# Appendix: Electrostatic self-limit of surface charge-transfer doping

**Conventions.** The elementary charge is $e>0$, and all energies are electron energies measured from the conduction edge of the channel. The channel is a thin sheet at $z=0$. The donors form a parallel sheet at $z=d$ with areal density $N$, and each donor can give up one electron. The number of electrons transferred per area is $n$, with $0\le n\le N$. The medium between the sheets is a linear dielectric with absolute permittivity $\varepsilon$. Before any transfer the donor level lies at $\Delta>0$.

**Premises.** The sheets are laterally uniform, so the donor level and the conduction edge each follow the laterally averaged potential in their own plane. The donor level has no width. The channel has a parabolic, isotropic conduction band with mass $m$ and total degeneracy $g$ (spin times valley), and no other channel band takes up electrons. No external field acts, and no gate is present until Problem 6.

## Problem 1. Filling the channel

Find the density of states per area and energy, $g_2$. Then find the Fermi energy and the kinetic energy per area of a channel that holds $n$ electrons per area at zero temperature.

**Solution.** Each of the $g$ spin and valley species has one state per area $(2\pi)^2$ of wavevector space and per unit area of channel. A ring of radius $k$ and width $dk$ therefore contributes

$$
dn=g\,\frac{2\pi k\,dk}{(2\pi)^2}=\frac{g\,k\,dk}{2\pi}.
$$

With $E=\hbar^2k^2/2m$ one has $k\,dk=m\,dE/\hbar^2$, so

$$
g_2=\frac{dn}{dE}=\frac{g\,m}{2\pi\hbar^2}.
$$

This does not depend on energy. Filling the band from its edge to the Fermi energy $E_F$ gives $n=g_2E_F$, or

$$
E_F=\frac{n}{g_2}.
$$

The kinetic energy per area is the sum of the energies of the filled states:

$$
u_{\rm kin}=\int_0^{E_F}g_2E\,dE=\frac{g_2E_F^2}{2}=\frac{n^2}{2g_2}.
$$

Its derivative with respect to $n$ is $n/g_2$, the energy at which the next electron enters.

## Problem 2. The potential step between the sheets

After the transfer the channel carries the charge $-en$ per area and the donor sheet carries $+en$. Find the shift of the donor level relative to the conduction edge, and the electrostatic energy per area.

**Solution.** By Gauss's law and symmetry, a uniform sheet of charge density $\sigma$ in this medium produces a field $\sigma/2\varepsilon$ on each side, directed away from the sheet if $\sigma>0$. Between the two sheets both contributions point from the donors to the channel, which is the $-z$ direction, and they add:

$$
F_z=-\frac{en}{2\varepsilon}-\frac{en}{2\varepsilon}=-\frac{en}{\varepsilon}.
$$

Outside the pair the displacement vanishes, because the total charge is zero and no external field acts. The potential difference is

$$
\phi(d)-\phi(0)=-\int_0^dF_z\,dz=\frac{en\,d}{\varepsilon}>0 .
$$

An electron has the potential energy $-e\phi$, so the donor level moves down relative to the conduction edge:

$$
E_D(n)=\Delta-\frac{e^2n\,d}{\varepsilon}.
$$

The field energy per area is the energy density times the spacing:

$$
u_{\rm el}=\frac{\varepsilon F_z^2}{2}\,d=\frac{e^2n^2d}{2\varepsilon}.
$$

Its derivative, $e^2nd/\varepsilon$, is the work needed to carry one more electron from the donor plane to the channel against the field. The level shift and the field energy thus describe the same effect.

## Problem 3. The self-limit at zero temperature

Find the equilibrium density $n$ for a given donor density $N$, and the energy gained by the transfer.

**Solution.** Moving $n$ electrons from the level at $\Delta$ to the conduction edge releases $\Delta n$. Adding the two costs found above gives the energy per area relative to the state without transfer:

$$
u(n)=-\Delta n+\frac{n^2}{2}\left(\frac1{g_2}+\frac{e^2d}{\varepsilon}\right).
$$

Its derivative is

$$
\frac{du}{dn}=\frac{n}{g_2}-\left(\Delta-\frac{e^2nd}{\varepsilon}\right)=E_F(n)-E_D(n).
$$

The transfer lowers the energy as long as the donor level lies above the Fermi energy of the channel. The derivative vanishes where the two coincide, at

$$
\boxed{\,n^*=\frac{\Delta}{\dfrac1{g_2}+\dfrac{e^2d}{\varepsilon}}\,}
$$

The second derivative of $u$ is positive, so this stationary point is a minimum. Two cases follow from the constraint $n\le N$.

*Partly emptied level, $N>n^*$.* The minimum lies inside the allowed range, and $n=n^*$. Further donors leave $n$ unchanged: the transfer has limited itself.

*Fully emptied level, $N\le n^*$.* Here $u$ falls over the whole range $0\le n<N$, so every donor is emptied and $n=N$. The empty level then lies above the Fermi energy by

$$
E_D(N)-E_F(N)=\Delta-N\,\frac{\Delta}{n^*}=\Delta\left(1-\frac{N}{n^*}\right).
$$

Both cases are contained in $n=\min(N,n^*)$. For the partly emptied level the energy is

$$
u(n^*)=-\Delta n^*+\frac{n^*\Delta}{2}=-\frac{\Delta n^*}{2}.
$$

Half of the energy $\Delta n^*$ released by the level offset is spent on band filling and on the field.

## Problem 4. Finite temperature and the approach to the limit

Let each donor be either ionized, with one state, or neutral, with one electron and two spin states. The donors interact through the averaged potential of Problem 2. Find the equation for $n$ at temperature $T$ and show that its solution tends to $\min(N,n^*)$ as $T\to0$.

**Solution.** Write $t=k_BT$ and let $\mu$ be the common chemical potential. In the channel,

$$
n=\int_0^\infty\frac{g_2\,dE}{1+e^{(E-\mu)/t}}=g_2t\ln\left(1+e^{\mu/t}\right),
$$

which inverts to

$$
\mu=t\ln\left(e^{n/(g_2t)}-1\right).
$$

On a donor the grand-canonical weights are $1$ for the ionized state and $2e^{(\mu-E_D)/t}$ for the neutral states together. The ionized fraction is

$$
\frac nN=\frac{1}{1+2e^{(\mu-E_D)/t}},\qquad\text{so}\qquad
\mu=E_D(n)-t\ln\frac{2n}{N-n}.
$$

Equating the two expressions for $\mu$ gives $G_T(n)=0$ with

$$
G_T(n)=t\ln\left(e^{n/(g_2t)}-1\right)+\frac{e^2nd}{\varepsilon}+t\ln\frac{2n}{N-n}-\Delta .
$$

Each term containing $n$ increases with $n$. The sum runs from $-\infty$ at $n\to0$ to $+\infty$ at $n\to N$, so there is one solution.

At fixed $n$ between $0$ and $N$, the first term equals $n/g_2+t\ln(1-e^{-n/(g_2t)})$ and tends to $n/g_2$, while the second logarithm is multiplied by $t\to0$. Hence

$$
\lim_{T\to0}G_T(n)=\Delta\left(\frac{n}{n^*}-1\right).
$$

If $n^*<N$, choose any $n_1<n^*<n_2<N$. At low enough temperature $G_T(n_1)<0<G_T(n_2)$, so the solution lies between $n_1$ and $n_2$. Since both can be taken as close to $n^*$ as desired, the solution tends to $n^*$. If $n^*\ge N$, then $G_T(n_1)<0$ at low enough temperature for every $n_1<N$, and the solution tends to $N$.

The sign of the thermal shift for a partly emptied level follows from

$$
G_T(n^*)=t\ln\left[\left(1-e^{-n^*/(g_2t)}\right)\frac{2n^*}{N-n^*}\right].
$$

For $n^*<N/3$ the second factor is below one, as is the first. Then $G_T(n^*)<0$, and the solution at finite temperature lies above $n^*$.

## Problem 5. The length that represents band filling

Rewrite $n^*$ so that band filling appears as an additional distance. Find the two bounds on $n^*$ and its sensitivity to the spacing $d$.

**Solution.** Define

$$
d_q=\frac{\varepsilon}{e^2g_2}.
$$

Then $1/g_2=e^2d_q/\varepsilon$, and the self-limit becomes

$$
n^*=\frac{\varepsilon\Delta}{e^2\,(d+d_q)}.
$$

Inserting $g_2$ from Problem 1 gives

$$
d_q=\frac{2\pi\varepsilon\hbar^2}{g\,m\,e^2}=\frac{a_B^*}{2g},\qquad a_B^*=\frac{4\pi\varepsilon\hbar^2}{m\,e^2}.
$$

Here $a_B^*$ is the Bohr radius for mass $m$ and permittivity $\varepsilon$.

Dropping either positive term of the denominator raises the quotient, so

$$
n^*<g_2\Delta\qquad\text{and}\qquad n^*<\frac{\varepsilon\Delta}{e^2d}.
$$

The first bound is approached for $d\to0$, where band filling takes up the whole offset. The second is approached for $g_2\to\infty$, where the sheets act as a plate capacitor at the voltage $\Delta/e$. The capacitor value exceeds $n^*$ by the factor $1+d_q/d$.

The offset is divided between the potential step and the Fermi energy in the ratio $d:d_q$:

$$
\frac{e^2n^*d}{\varepsilon}=\Delta\,\frac{d}{d+d_q},\qquad \frac{n^*}{g_2}=\Delta\,\frac{d_q}{d+d_q}.
$$

At fixed $\Delta$, $\varepsilon$ and $g_2$, the logarithmic derivative is

$$
\frac{d\ln n^*}{d\ln d}=-\frac{d}{d+d_q}.
$$

Its magnitude equals the share of the offset that falls across the spacing. Doubling $d$ divides $n^*$ by $(2d+d_q)/(d+d_q)$, a factor below two.

## Problem 6. A gate behind the channel

A gate at $z<0$ carries the charge $+en_g$ per area. The donor level stays partly emptied, and charge is exchanged until equilibrium at zero temperature. Find the channel density $n_c$ and the density $n_d$ of ionized donors.

**Solution.** Neutrality of the whole stack requires

$$
n_c=n_d+n_g .
$$

The field above the donor sheet vanishes, because the stack is neutral and no external field acts. Gauss's law applied to the donor sheet then gives a field of magnitude $en_d/\varepsilon$ between donors and channel. The potential step is set by $n_d$, while the Fermi energy is set by $n_c$. The level remains aligned with the Fermi energy:

$$
\frac{n_c}{g_2}=\Delta-\frac{e^2n_d\,d}{\varepsilon}.
$$

Substituting $n_d=n_c-n_g$ and collecting terms,

$$
n_c\left(\frac1{g_2}+\frac{e^2d}{\varepsilon}\right)=\Delta+\frac{e^2d}{\varepsilon}\,n_g ,
$$

and therefore

$$
n_c=n^*+\frac{d}{d+d_q}\,n_g,\qquad
n_d=n^*-\frac{d_q}{d+d_q}\,n_g .
$$

The solution holds for $0<n_d<N$ and $n_c>0$. A positive gate charge raises the Fermi energy, and some donors take electrons back. The fraction $d_q/(d+d_q)$ of the gate charge is balanced by this change in the donor sheet, and the remainder by added channel electrons.

## Problem 7. Potassium adlayer on MoS$_2$

A potassium adlayer with $N=$ 2 × 10¹⁴ cm$^{-2}$ lies at $d=$ 0.3 nm from a MoS$_2$ channel. Treat each potassium atom as a one-electron donor. The model uses an assumed initial offset $\Delta=$ 1 eV, an assumed relative permittivity $\varepsilon/\varepsilon_0=$ 2 between the sheets, an assumed mass $m=$ 0.5 $m_e$ and an assumed degeneracy $g=$ 4.

(a) Find $n^*$ and the division of the offset.
(b) Express the transfer per MoS$_2$ cell and per potassium atom.
(c) Find the density at 300 K.
(d) Find the state for a reduced coverage of 2 × 10¹³ cm$^{-2}$ at zero temperature.
(e) Find the effect of larger spacings.
(f) Find the response to a gate charge of $n_g=$ 5 × 10¹² cm$^{-2}$ at zero temperature.

**Solution.** All results below are those of the model with the assumed parameters.

**(a)** The density of states is $g_2=$ 4.18 × 10¹⁴ eV$^{-1}$ cm$^{-2}$. The two terms of the denominator are

- band filling: $1/g_2=$ 2.39 × 10⁻¹⁵ eV cm$^2$,
- potential step: $e^2d/\varepsilon=$ 2.71 × 10⁻¹⁴ eV cm$^2$.

The self-limited density is

$n^*=$ 3.39 × 10¹³ cm$^{-2}$.

This is below $N$, so the level is partly emptied, as the formula requires. The Fermi energy is 0.0810 eV and the potential step lowers the donor level by 0.919 eV; together they make up $\Delta$. The band-filling length is $d_q=$ 0.0265 nm. The capacitor value without band filling would be larger than $n^*$ by 8.82 percent.

**(b)** The channel is assigned the in-plane lattice constant of 2H-MoS$_2$, $a=$ 3.16 Å at 300 K (compiled value, arXiv:1605.07067). The hexagonal cell has the area $\sqrt3a^2/2=$ 0.0865 nm$^2$. The channel receives 0.0293 electrons per cell, while the adlayer contains 0.173 potassium atoms per cell. The ratio gives 0.169 transferred electrons per potassium atom.

**(c)** Solving $G_T(n)=0$ at 300 K gives $n=$ 3.47 × 10¹³ cm$^{-2}$, which is 2.4 percent above $n^*$. The sign agrees with Problem 4, since $n^*<N/3$ here.

**(d)** The reduced coverage lies below $n^*$. Every donor is emptied, and $n$ equals the coverage, 2 × 10¹³ cm$^{-2}$. The empty level lies above the Fermi energy by $\Delta(1-N/n^*)=$ 0.409 eV, with $N$ now the reduced coverage.

The zero-temperature result $n=\min(N,n^*)$ of Problem 3 is the lower of two straight lines, $n=N$ and $n=n^*$, which cross at $N=n^*$. They are plotted against the donor density together with the solution of $G_T(n)=0$ at 300 K, for fixed $d=$ 0.3 nm, $\Delta=$ 1 eV, $\varepsilon/\varepsilon_0=$ 2, $m=$ 0.5 $m_e$ and $g=$ 4. The finite-temperature curve follows $n=N$ at low coverage, passes below the crossing and then levels off close to $n^*$.

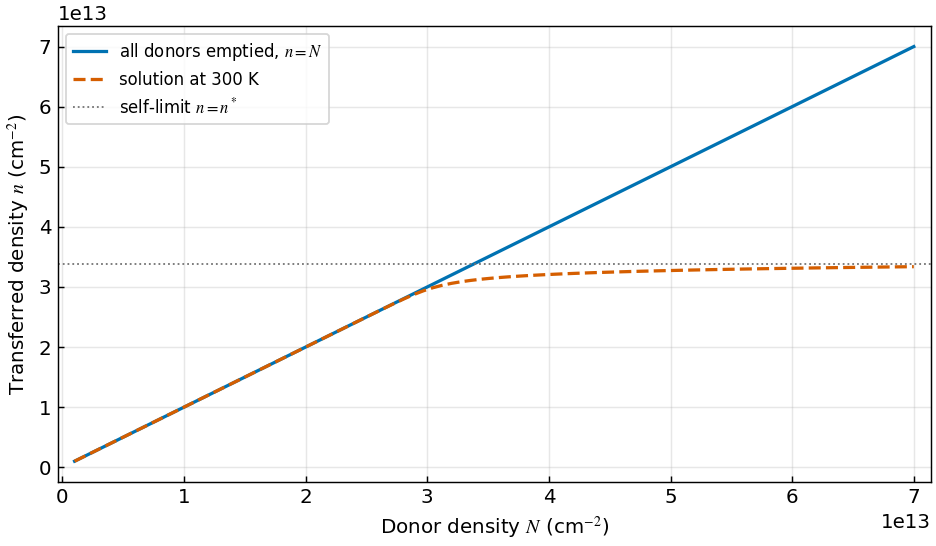

**(e)** With the same $\Delta$, $\varepsilon$ and $g_2$, and the original coverage, the self-limit depends on spacing as follows.

| $d$ (nm) | $n^*$ (cm$^{-2}$) | Fermi energy (eV) | Potential step (eV) |
|---|---|---|---|
| 0.3 | 3.39 × 10¹³ | 0.0810 | 0.919 |
| 0.6 | 1.76 × 10¹³ | 0.0422 | 0.958 |
| 1.2 | 9.01 × 10¹² | 0.0216 | 0.978 |

The first doubling of the spacing divides the density by 1.92, the second by 1.96. Both factors are below two, and the second is closer to two because $d_q$ is then a smaller part of $d+d_q$.

**(f)** The channel density rises to $n_c=$ 3.85 × 10¹³ cm$^{-2}$, and the density of ionized donors falls to $n_d=$ 3.35 × 10¹³ cm$^{-2}$. Of the gate charge, 91.9 percent is balanced by added channel electrons and 8.10 percent by electrons that return to the potassium sheet.